The discretised gradient-corrected potential of White and Bird

Premises

Hartree atomic units are used unless a unit is given. The electron density n(r) is spin-unpolarised, positive and periodic. Its cell is fixed, with volume Ω, lattice vectors a₁, a₂, a₃ and reciprocal vectors defined by a_s·b_t = 2πδ_st. A gradient-corrected exchange–correlation energy is the cell integral of an energy per volume f(n, g), where g = ∇n. We take f to be real and continuously differentiable.

The density is stored at the points r_j = Σ_s (j_s/M) a_s, where each j_s runs from 0 to M − 1 and M is even. There are N = M³ points, each with weight ΔV = Ω/N. The gradient on the grid is a linear function of the stored values,

g_j = Σ_k D_jk n_k.  (1)

Each element D_jk is a real Cartesian vector independent of the density, and the matrix is antisymmetric: D_jk = −D_kj. The discrete energy is defined as

E = ΔV Σ_j f(n_j, g_j).  (2)

This is an ordinary function of the N variables n_j. We define its potential by δE = ΔV Σ_j v_j δn_j, the grid form of δE = ∫ v δn d³r, so that

v_j = (1/ΔV) ∂E/∂n_j.  (3)

The Fourier derivative matrix

An antisymmetric D can be built from the discrete Fourier transform. For a grid field y the transform pair is

ŷ(G) = (1/N) Σ_j y_j exp(−iG·r_j),  y_j = Σ_G ŷ(G) exp(iG·r_j),

with G = Σ_s m_s b_s and −M/2 < m_s ≤ M/2. Indices that differ by M give the same wave on the grid, so m_s = M/2 cannot be distinguished from −M/2. We assign this index zero derivative. Let K(G) be G with every m_s equal to M/2 replaced by zero, and define differentiation as multiplication of ŷ(G) by iK(G). Inserting the forward transform into the inverse one gives

D_jk = (i/N) Σ_G K(G) exp[iG·(r_j − r_k)].

Pair each G with the vector G′ obtained by reversing all its indices except those equal to M/2. On the grid exp(iG′·r) = exp(−iG·r), and by construction K(G′) = −K(G). A vector that is its own partner has K = 0. The cosine parts therefore cancel, leaving

D_jk = −(1/N) Σ_G K(G) sin[G·(r_j − r_k)].  (4)

This matrix is real and changes sign when j and k are exchanged, as required.

Differentiating the discrete energy

At each point define the scalar f_n(j) = ∂f/∂n and the vector h_j = ∂f/∂g, both evaluated at (n_j, g_j). A change of n_j affects the sum (2) directly in the term j, and through the gradient in every term k with D_kj ≠ 0. By (1), ∂g_k/∂n_j = D_kj. The chain rule for a function of finitely many variables then gives

∂E/∂n_j = ΔV Σ_k [f_n(k) δ_kj + h_k·D_kj] = ΔV [f_n(j) + Σ_k D_kj·h_k].

Divide by ΔV according to (3) and use D_kj = −D_jk:

v_j = f_n(j) − Σ_k D_jk·h_k.  (5)

This is the White–Bird potential. The last sum is the grid divergence of h, formed with the same matrix as the gradient. Nothing was expanded in the grid spacing, so (5) is the derivative of (2), divided by ΔV, for every grid size and every D that satisfies the premises. It contains no derivative of f beyond the first.

If f depends on the gradient through σ = g·g, write f = Φ(n, σ) and denote partial derivatives of Φ by subscripts. Then f_n = Φ_n and h = 2Φ_σ g.

Evaluation with eight transforms

With the matrix (4), the sums in (1) and (5) are multiplications in reciprocal space. Counting one fast Fourier transform (FFT) per scalar field, the path from n_j to v_j is:

1. Transform n to n̂(G): one FFT.
2. Transform the three components of iK n̂ back to obtain g_j: three FFTs.
3. Evaluate f, f_n and h point by point, and accumulate E.
4. Transform the three components of h to ĥ(G): three FFTs.
5. Form the scalar iK·ĥ, transform it back and subtract it from f_n: one FFT.

The total is eight FFTs, all on the density grid. The remaining work is proportional to N, so the cost is of order N log N.

Hamiltonian and forces

Let the orbitals be ψ_ν(r) = Ω^(−1/2) Σ_q c_νq exp(iq·r), with normalised coefficient vectors c_ν and a finite set of plane waves independent of the atomic positions. With fixed occupations p_ν, the density is n_j = Σ_ν p_ν |ψ_ν(r_j)|². Hence ∂n_j/∂c*_νq = p_ν Ω^(−1/2) exp(−iq·r_j) ψ_ν(r_j). Using (3) and ΔV/Ω = 1/N,

∂E/∂c*_νq = p_ν Σ_q′ V_qq′ c_νq′,  V_qq′ = (1/N) Σ_j v_j exp[−i(q − q′)·r_j].  (6)

The Hermitian matrix V is thus the exchange–correlation part of the Hamiltonian that belongs to the energy (2).

Write the total energy as E_tot = E₀(c, R) + E(c). Here R is a nuclear coordinate, E₀ contains all other terms, and E has no explicit dependence on R. Suppose that the self-consistent equations are solved with some real grid potential u in place of v, with matrix U formed as in (6):

∂E₀/∂c*_ν + p_ν U c_ν = p_ν ε_ν c_ν.

Adding (6) to this equation gives ∂E_tot/∂c*_ν = p_ν (ε_ν + V − U) c_ν. If the solution depends differentiably on R, then

dE_tot/dR = ∂E₀/∂R + Σ_ν p_ν [(dc_ν†/dR)(ε_ν + V − U) c_ν + complex conjugate].

The terms in ε_ν are proportional to d(c_ν†c_ν)/dR, which vanishes by normalisation. Writing V − U as the grid sum in (6) collects the other terms into the derivative of the density:

dE_tot/dR = ∂E₀/∂R + ΔV Σ_j (v_j − u_j) dn_j/dR.  (7)

For u = v the last sum vanishes, and the Hellmann–Feynman force −∂E₀/∂R equals −dE_tot/dR. Energy, potential and force are then consistent on the given grid. For another potential, the last sum in (7) is the amount by which the Hellmann–Feynman force exceeds −dE_tot/dR.

The expanded continuum form

In the continuum, integration by parts over the periodic cell turns ∫ (f_n δn + h·∇δn) d³r into ∫ (f_n − ∇·h) δn d³r. Let Φ and n be twice continuously differentiable. The product and chain rules, with ∇σ = 2(∇∇n)·g, expand the potential f_n − ∇·h into

w = Φ_n − 2Φ_σ ∇²n − 2Φ_σn σ − 4Φ_σσ g·(∇∇n)·g.  (8)

Define w_j by evaluating every derivative of n in (8) with D. This requires second derivatives of Φ, and it relies on a product rule that D does not obey. To see the failure, take two waves along b₁ with indices m and m′ between 0 and M/2, such that m + m′ > M/2. On the grid their product has index m + m′ − M. The matrix D multiplies it by i(m + m′ − M)b₁, whereas the product rule gives i(m + m′)b₁.

The potential w need not be the gradient of any function of the n_j. Take one dimension, period 2π, M = 4 and Φ = nσ/2. Equation (4) reduces to (Dn)_j = (n_(j+1) − n_(j−1))/2, with indices modulo 4, and (8) becomes w_j = −g_j²/2 − n_j (D²n)_j. Thus

w₀ = −(n₁ − n₃)²/8 − n₀(n₂ − n₀)/2,

and w₂ follows by exchanging n₀ and n₂. The cross derivatives are ∂w₀/∂n₂ = −n₀/2 and ∂w₂/∂n₀ = −n₂/2. They differ when n₀ ≠ n₂, whereas those of a smooth gradient are equal. Equation (5), with h = ng, gives instead

v₀ = (n₁ − n₃)²/8 − (n₁ + n₃)(n₂ − n₀)/4,

and both cross derivatives equal −(n₁ + n₃)/4.

Numerical illustration: PBE in a model silicon cell

The Perdew–Burke–Ernzerhof (PBE) functional is defined by

Φ = n [−(3k_F/4π) F_x + ε_c + H],
F_x = 1 + κ − κ/(1 + μs²/κ),
H = γ ln[1 + (β/γ) t² (1 + Bt²)/(1 + Bt² + B²t⁴)],
B = (β/γ)/[exp(−ε_c/γ) − 1],
ε_c = −2α₀(1 + α₁r_s) ln{1 + 1/[2α₀(β₁r_s^(1/2) + β₂r_s + β₃r_s^(3/2) + β₄r_s²)]}.

Here k_F = (3π²n)^(1/3), r_s = (3/4πn)^(1/3) with 4πn as the denominator, s² = σ/(4k_F²n²) and t² = πσ/[k_F (4n)²]. The defining constants are κ = 0.804, β = 0.066725, μ = βπ²/3, γ = [1 − ln(2)]/π², α₀ = 0.031091, α₁ = 0.21370, β₁ = 7.5957, β₂ = 3.5876, β₃ = 1.6382 and β₄ = 0.49294.

As a model of bulk silicon take a primitive face-centred cubic cell with an assumed cubic lattice constant L = 5.4 Å and an assumed 8 valence electrons, on a grid with M = 24. Then Ω = L³/4, |b₁| = 2π√3/L, and the mean density is n̄ = 0.0301 bohr⁻³. We assume a density layered along b₁,

n(r) = n̄ [1 + η cos(b₁·r − φ)].

The amplitude is an assumed η = 0.8, and the offset φ is an assumed 0.125 of the phase step 2π/M between grid planes. The results below belong to this model.

All fields are constant on each of the M planes of fixed j₁. The weighted grid sum becomes Ω/M times a sum over planes, and between planes j and k the matrix (4) acts as

−(2b₁/M) Σ_(m=1…M/2−1) m sin[2πm(j − k)/M].

The density contains the indices 0 and ±1, so D reproduces its derivatives and w_j is the continuum potential sampled on the grid. Equation (2) gives E = −64.008 eV per cell. On the plane j = M/2, nearest the density minimum, (5) gives v = −5.021 eV and (8) gives w = −5.877 eV.

The values w_j lie on the continuum potential f_n − ∇·h, whereas the White–Bird values v_j depart from it, by 0.86 eV on the plane nearest the density minimum. The plot follows all three across the M = 24 planes of the cell, with η = 0.8 and φ equal to 0.125 of the phase step. The departure is the difference between the grid divergence of h and its continuum divergence, and it is what makes v_j consistent with the discrete energy (2).

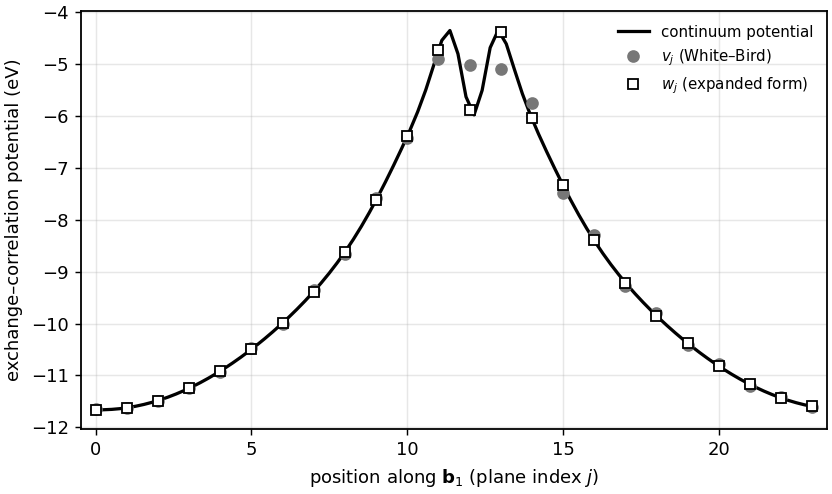

For a parameter λ of the density, (3) requires dE/dλ = ΔV Σ_j v_j ∂n_j/∂λ. We compare this sum, and the same sum formed with w, with a central difference of (2) taken with step 0.0001 in λ.

Amplitude, λ = η:
  central difference: −12.3084 eV
  sum with v: −12.3084 eV
  sum with w: −12.2496 eV

Offset, λ = φ:
  central difference: 2.752 meV
  sum with v: 2.752 meV
  sum with w: −14.18 meV

In both cases the sum with v matches the central difference to a relative error below 0.0001, and the sum with w misses it by more than a hundred times as much. The continuum energy is an integral over a full period and does not depend on φ, so the slope in φ is produced by the quadrature, and (5) reproduces it. A change of φ translates the density by φ/|b₁|. If a nuclear displacement translated the density rigidly by the same distance, the last term of (7) would be 34.1 meV/Å for u = w, and zero for u = v.